# Relaxation of the liner-silicon admittance between two vias

Two equal metal vias stand in silicon, each inside an insulating liner. A small circuit with two unknown potentials gives the capacitance and conductance between them at every frequency. Cover the text below each **Predict** prompt until you have an answer.

## 1. The model

Via 1 is held at $+V/2$ and via 2 at $-V/2$. The unknowns are the potentials $u_1$ and $u_2$ of the two liner-silicon interfaces. Three elements connect these four nodes in a chain:

- a liner capacitance $C_l$ from via 1 to interface 1;
- the silicon, a conductance $G_s$ in parallel with a capacitance $C_s$, from interface 1 to interface 2;
- a second liner capacitance $C_l$ from interface 2 to via 2.

The premises are:

- the elements are linear and independent of frequency;
- the liners do not conduct;
- the vias have no resistance or inductance;
- each interface has a single potential;
- the silicon has no other electrical connection.

Phasors vary as $e^{j\omega t}$ with $\omega>0$. The current $I$ enters via 1, and $Y=I/V=G+j\omega C$ defines the parallel conductance $G$ and capacitance $C$ of the pair.

With $Y_s=G_s+j\omega C_s$, current balance at the interfaces reads

$$j\omega C_l\left(\tfrac V2-u_1\right)=Y_s(u_1-u_2),\qquad
j\omega C_l\left(-\tfrac V2-u_2\right)=Y_s(u_2-u_1).$$

**Predict:** what does the sum of these two equations say about $u_2$?

The right-hand sides cancel, which leaves $u_1+u_2=0$. Hence $u_2=-u_1$, and the first equation gives

$$u_1=\frac V2\,\frac{j\omega C_l}{j\omega C_l+2Y_s}.$$

The current through the silicon is $I=2Y_su_1$. Setting $C_o=C_l/2$ turns the admittance into

$$Y=\frac{j\omega C_o\,(G_s+j\omega C_s)}{G_s+j\omega(C_o+C_s)}.$$

The two liners thus act as one capacitance $C_o$, half of one liner capacitance, in series with the silicon.

## 2. The relaxation time

Now connect the vias together, so that $V=0$, and let an initial voltage $v=u_1-u_2$ across the silicon decay.

**Predict:** does $G_s$ discharge $C_s$ alone, $C_o$ alone, or their sum?

In the time domain, the difference of the two current balances is

$$(C_l+2C_s)\frac{dv}{dt}+2G_sv=0.$$

The voltage decays as $e^{-t/\tau}$, with

$$\tau=\frac{C_o+C_s}{G_s},\qquad f_r=\frac1{2\pi\tau}=\frac{G_s}{2\pi(C_o+C_s)}.$$

Seen from $G_s$, the liner path and the silicon capacitance are in parallel, so their capacitances add.

## 3. The two plateaus

**Predict:** what capacitance remains when $\omega\to0$, and what remains when $\omega\to\infty$?

At low frequency the silicon conductance ties the interfaces together, and the capacitance is $C_o$. At high frequency the silicon capacitance carries the dominant part of the silicon current, and the capacitance is the series value

$$C_\infty=\frac{C_oC_s}{C_o+C_s}.$$

To connect these limits, multiply the numerator and denominator of $Y$ by the complex conjugate of the denominator:

$$Y=\frac{\omega^2C_o^2G_s+j\omega C_o\left[G_s^2+\omega^2C_s(C_o+C_s)\right]}{G_s^2+\omega^2(C_o+C_s)^2}.$$

Separating the real and imaginary parts gives the general statement:

$$C(\omega)=C_\infty+\frac{C_o-C_\infty}{1+\omega^2\tau^2},\qquad
G(\omega)=G_\infty\frac{\omega^2\tau^2}{1+\omega^2\tau^2},\qquad
G_\infty=G_s\left(\frac{C_o}{C_o+C_s}\right)^2.$$

As frequency rises, the capacitance falls from $C_o$ to $C_\infty$ and the conductance rises from zero to $G_\infty$.

**Predict:** why is the capacitance ratio squared in $G_\infty$?

At high frequency the capacitances divide the voltage, and the silicon receives the fraction $C_o/(C_o+C_s)$ of $V$. Its dissipated power is proportional to the square of that voltage. Equating this power to the power in $G_\infty$ at the full voltage $V$ gives the squared ratio.

The two changes are linked:

$$G_\infty\tau=\frac{C_o^2}{C_o+C_s}=C_o-C_\infty.$$

## 4. Numbers for a via pair

The model pair has these dimensions and materials:

- metal radius $a=$ 2.5 µm;
- liner thickness $t=$ 1 µm, so the interface radius is $b=a+t$;
- centre distance $d=$ 20 µm;
- length $\ell=$ 50 µm;
- polymer liner with an assumed relative permittivity $\varepsilon_l=$ 2.7;
- silicon of resistivity $\rho=$ 10 Ω cm and relative permittivity $\varepsilon_s=$ 11.7 (compiled value at 300 K, Ioffe Institute).

The silicon is uniform and extends without boundary around the pair in the transverse plane. Fields are transverse, and end fields are omitted. Charge redistributes freely around each interface, which keeps its potential uniform.

Each liner is then a coaxial capacitor:

$$C_l=\frac{2\pi\varepsilon_0\varepsilon_l\ell}{\ln(b/a)}.$$

For the silicon, use the field of two opposite line charges $\pm\lambda$ per unit length, placed at distances $s=\sqrt{(d/2)^2-b^2}$ on either side of the midpoint. The two interface circles are equipotentials of this field. Integrating the field across the gap gives the voltage between them:

$$\frac{\lambda}{2\pi\varepsilon_0\varepsilon_s}\int_{-(d/2-b)}^{d/2-b}\left(\frac1{s-x}+\frac1{s+x}\right)dx
=\frac{\lambda}{\pi\varepsilon_0\varepsilon_s}\operatorname{arcosh}\frac d{2b}.$$

Dividing the charge $\lambda\ell$ by this voltage gives $C_s$. The conduction current density is the same field divided by $\rho$, which gives $G_s$:

$$C_s=\frac{\pi\varepsilon_0\varepsilon_s\ell}{\operatorname{arcosh}(d/2b)},\qquad
G_s=\frac{\pi\ell}{\rho\operatorname{arcosh}(d/2b)}.$$

The values for the model pair are:

| Quantity | Value |
|---|---|
| $C_l$ | 22.3 fF |
| $C_o$ | 11.2 fF |
| $C_s$ | 9.51 fF |
| $G_s$ | 0.918 mS |
| $\tau$ | 22.5 ps |
| $f_r$ | 7.07 GHz |
| $C_\infty$ | 5.14 fF |
| $G_\infty$ | 0.268 mS |

**Predict:** is $f_r$ above or below the frequency $f_s=G_s/(2\pi C_s)$ of the silicon alone?

It is below, because the liners add $C_o$ to the capacitance that $G_s$ must discharge. Here $f_s=1/(2\pi\rho\varepsilon_0\varepsilon_s)=$ 15.4 GHz. The via geometry cancels from $f_s$, but it enters $f_r$ through $C_o/C_s$.

## 5. Model against general statement

**Predict:** at $f=f_r$, how far have $C$ and $G$ moved between their plateaus?

Here $\omega\tau=1$, so both have moved halfway. In the table, "circuit" means that the two current balances were solved as a matrix equation for $u_1$ and $u_2$. "Formula" means the expressions for $C(\omega)$ and $G(\omega)$ in section 3.

| $f/f_r$ | $C$, circuit (fF) | $C$, formula (fF) | $G$, circuit (mS) | $G$, formula (mS) |
|---|---|---|---|---|
| 1/10 | 11.1 | 11.1 | 0.00265 | 0.00265 |
| 1 | 8.15 | 8.15 | 0.134 | 0.134 |
| 10 | 5.19 | 5.19 | 0.265 | 0.265 |

The circuit and the formula agree at all three frequencies. The algebra of sections 1 and 3 proves the same agreement for every $\omega>0$ and all positive $C_l$, $C_s$ and $G_s$.

The capacitance falls as the conductance rises, and both are halfway between their plateaus at $f_r=$ 7.07 GHz. The curves show $C/C_o$ and $G/G_\infty$ from the formulas against frequency, with the dimensions and materials of section 4 held fixed, including $\rho=$ 10 Ω cm. The capacitance does not vanish at high frequency but levels off at 0.46 of $C_o$.

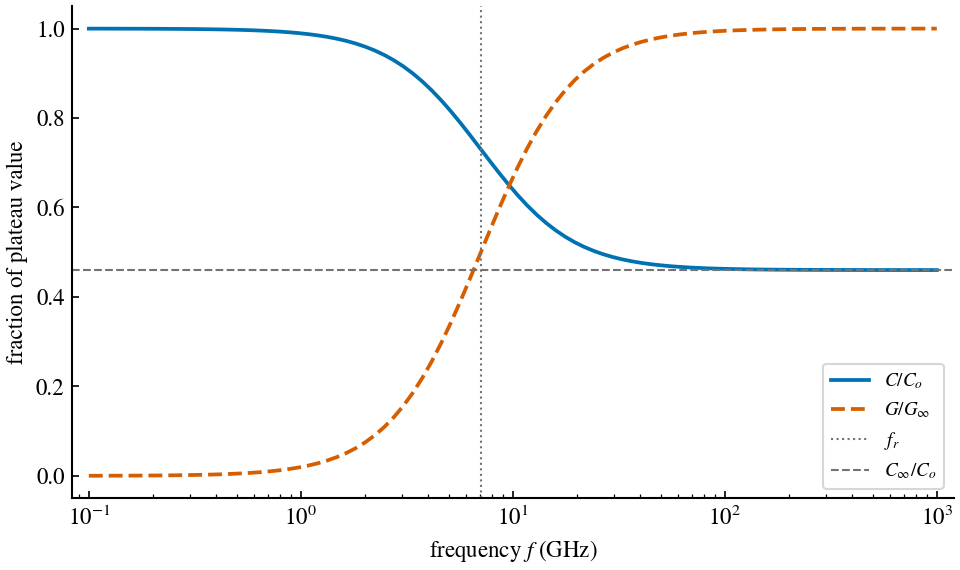

**Last prediction:** double the silicon resistivity and keep everything else fixed. What happens to $f_r$ and to the three plateau values $C_o$, $C_\infty$ and $G_\infty$?

$G_s$ is halved, so $f_r$ and $G_\infty$ are halved too. The capacitance plateaus $C_o$ and $C_\infty$ stay where they are, because neither contains $G_s$.